# Sizing a silicon particle by its drag in hydrogen

**Lecturer:** Silicon spheres of equal radius $a$ drift below a showerhead in hydrogen at 400 K, with the discharge off. The gas flows vertically. Each sphere carries one elementary charge $e$, and a horizontal field $E$ of 2000 V/m pulls it sideways. We record the steady horizontal velocity $v_d$, then switch the field off and record the rate $\beta$ at which that velocity decays. Both are averages over many particles. The readings were made up for this exercise and rounded as data are.

| $p$ (Pa) | $\beta$ (1/s) | $v_d$ (m/s) |
|---|---|---|
| 50 | 1440 | 1.48 |
| 100 | 2790 | 0.765 |
| 200 | 5720 | 0.376 |

Each $\beta$ and each $v_d$ has an independent standard error of 2 %. The pressure gauge has a common scale error of 1 %. Find the radius, and the fraction $s$ of molecules that leave the surface diffusely. The rest reflect specularly.

**Student:** Why two unknowns? Drag should depend on size alone.

**Lecturer:** Let's derive it. Let $u$ be the particle's speed relative to the gas, $n$ the number density, $m$ the molecular mass and $c=\sqrt{8kT/(\pi m)}$ the mean thermal speed. I take $a\ll\lambda$, the mean free path, so arriving molecules have the undisturbed gas distribution. I also take $u\ll c$ and keep terms linear in $u$.

At a surface element, let $u_n$ be the component of the particle's velocity along the outward normal and $u_t$ the tangential one. Seen from the particle, the Maxwellian $g(w)$ of inward speeds $w$ gains a factor $1+mwu_n/kT$. The half-range integrals are

$$\int_0^\infty wg\,dw=\frac c4,\quad \int_0^\infty w^2g\,dw=\frac{kT}{2m},\quad \int_0^\infty w^3g\,dw=\frac{kT}{m}\frac c2 .$$

So, per unit area and time, the arriving molecules bring

- a number $J=nc/4+nu_n/2$,
- an inward normal momentum $p/2+nmc\,u_n/2$,
- a tangential momentum $nmc\,u_t/4$, directed against $u_t$.

Now project on the direction of motion. With $\theta$ the angle between normal and velocity, $u_n=u\cos\theta$ and $u_t=u\sin\theta$ in magnitude. Over the sphere $\cos^2\theta$ averages to 1/3 and $\sin^2\theta$ to 2/3, and the uniform pressure cancels:

$$F_{\rm in}=4\pi a^2nmcu\left(\frac16+\frac16\right)=\frac{4\pi}{3}a^2nmcu .$$

**Student:** That counts arrivals. Specular reflection reverses the normal momentum, so shouldn't the force double?

**Lecturer:** The normal part doubles, adding 1/6 to the bracket. But the molecule keeps its tangential momentum, so the tangential 1/6 disappears. The total is unchanged.

**Student:** And diffuse reflection?

**Lecturer:** Take the surface at the gas temperature, with each molecule leaving where it landed. Leaving molecules then have no mean tangential velocity, and their mean normal speed is the ratio of the second integral to the first, $\pi c/4$. The recoil pressure is $(\pi/4)mcJ$. Its varying part is $(\pi/8)nmc\,u_n$, which adds $\pi/24$ to the bracket. For a diffuse fraction $s$,

$$F=\delta\,\frac{4\pi}{3}a^2nmc\,u,\qquad \delta=1+\frac{\pi}{8}s .$$

This is Epstein's drag.

**Student:** Then I divide by the mass and get $a$ from the decay rate.

**Lecturer:** Try it. The mass is $M=\frac{4\pi}{3}\rho a^3$, and $p=nkT$ gives $nmc=8p/(\pi c)$. Hence

$$\beta=\frac{F}{Mu}=\delta\,\frac{8}{\pi}\frac{p}{\rho ac}.$$

For $\rho$ I use an assumed density of 2300 kg/m³, and for H₂ a mass of 2.016 amu, so $c$ is 2050 m/s. The mean of $\beta/p$, call it $B$, is 28.4 s⁻¹ Pa⁻¹. What does it fix?

**Student:** $a/\delta=8/(\pi\rho cB)$, which is 19.0 nm. Oh. With $s$ anywhere from 0 to 1, the radius could be anything from 19.0 to 26.5 nm.

**Lecturer:** So we need the drift. Drag is linear, so the horizontal motion separates from the vertical, and the random impulses average out. The mean horizontal velocity $v$ obeys $M\dot v=eE-M\beta v$. In the steady state

$$M=\frac{eE}{\beta v_d}.$$

The drag law's $\delta$ has dropped out. Since $\beta\propto p$ and $v_d\propto1/p$, I average $pv_d$ as well and call the mean $V$. It is 75.2 Pa m/s. Then

$$a=\left(\frac{3eE}{4\pi\rho BV}\right)^{1/3},\qquad \delta=\frac{\pi}{8}\rho acB .$$

**Student:** The mass comes to 1.50 × 10⁻¹⁹ kg, so $a$ is 24.96 nm, a diameter of 49.9 nm. Then $\delta$ is 1.314 and $s=8(\delta-1)/\pi$ is 0.80. But you assumed the pressure scaling before averaging.

**Lecturer:** The table can test it. Each of the three values of $\beta/p$, and each of the three of $pv_d$, lies within 2 % of its mean, which is one standard error of a reading. The data are consistent with the scaling.

**Student:** And the two inequalities?

**Lecturer:** The largest drift velocity is below a thousandth of $c$. I take the vertical slip and the particles' random speeds to be small against $c$ too. For the path, assume hard-sphere molecules of diameter $d$ = 0.3 nm. At the highest pressure $\lambda=kT/(\sqrt2\,\pi d^2p)$ is 69.1 µm, more than a thousand times $a$.

**Student:** Now the errors. Both inputs are good to about a percent after averaging, so $s$ should be too.

**Lecturer:** Substitute $a$ into $\delta$ and read off the powers:

$$a\propto\rho^{-1/3}B^{-1/3}V^{-1/3},\qquad \delta\propto\rho^{2/3}B^{2/3}V^{-1/3}.$$

Averaging three readings gives $B$ and $V$ a relative random error $r$ of 1.15 % each. Now the gauge. If the true pressure is $g$ times the indicated one, $B$ becomes $B/g$ and $V$ becomes $gV$. Their product is unchanged, so $a$ is unaffected, while $\delta$ becomes $\delta/g$. With $r_g$ the relative gauge error, to first order

$$\frac{\sigma_a}{a}=\frac{\sqrt2}{3}r,\qquad \frac{\sigma_\delta}{\delta}=\sqrt{\frac59r^2+r_g^2},\qquad \sigma_s=\frac8\pi\,\sigma_\delta .$$

**Student:** So $\sigma_a$ is 0.14 nm, and $\delta$ is good to 1.3 %. But $\sigma_s$ is 0.04, a relative error of 5.5 %!

**Lecturer:** Because $s$ sits in the small difference $\delta-1$. The cube root helps the radius, and the subtraction hurts the surface parameter.

**Student:** Still, $s=1$ is more than three standard errors away. Can I rule out fully diffuse reflection?

**Lecturer:** Given the assumed density, at that level. But $\delta\propto\rho^{2/3}$. A density 3 % higher would raise $s$ by 0.07, more than $\sigma_s$. To bring the inferred $s$ up to 1, the density would have to be higher by the factor $[(1+\pi/8)/\delta]^{3/2}$, an increase of 9.1 %.

The plot below shows the inferred $s$ against the density used, with the measured $B$ and $V$ held fixed, and one $\sigma_s$ to either side. The middle curve rises from 0.80 at the assumed density to the fully diffuse value at 2510 kg/m³.

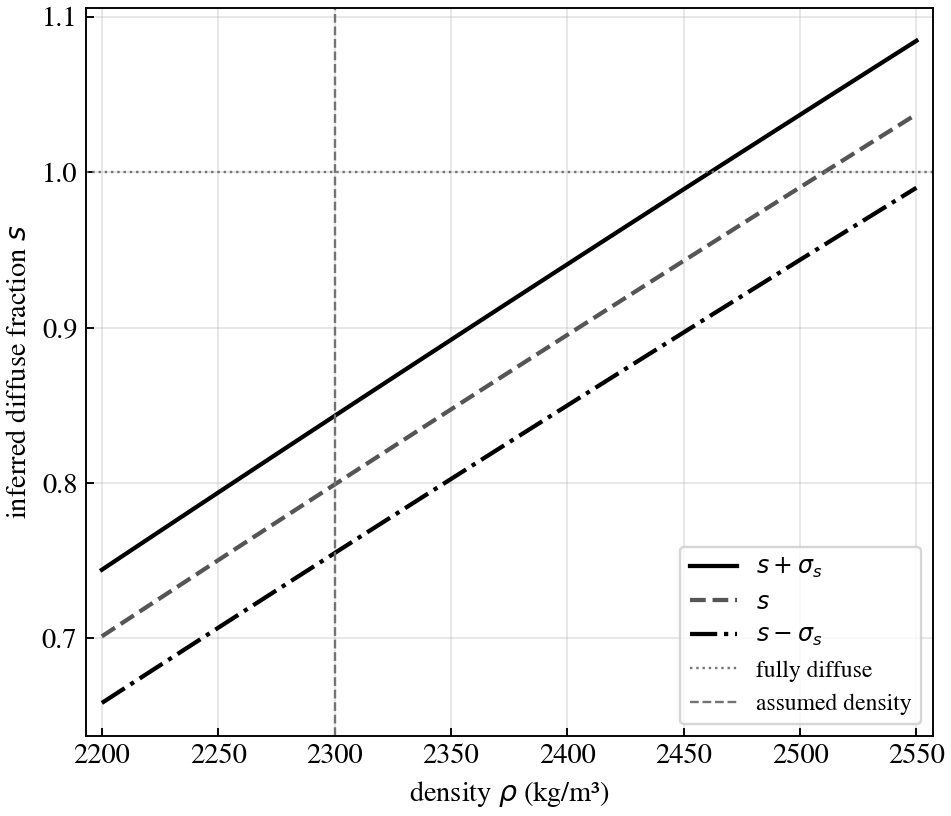

**Student:** So my answer needs its condition attached: for the assumed density, $a$ = 24.96 ± 0.14 nm and $s$ = 0.80 ± 0.04.

**Lecturer:** Yes. An independent measurement of $\rho$ would remove that condition, and its error would enter $\ln a$ with weight $-1/3$ and $\ln\delta$ with weight $2/3$.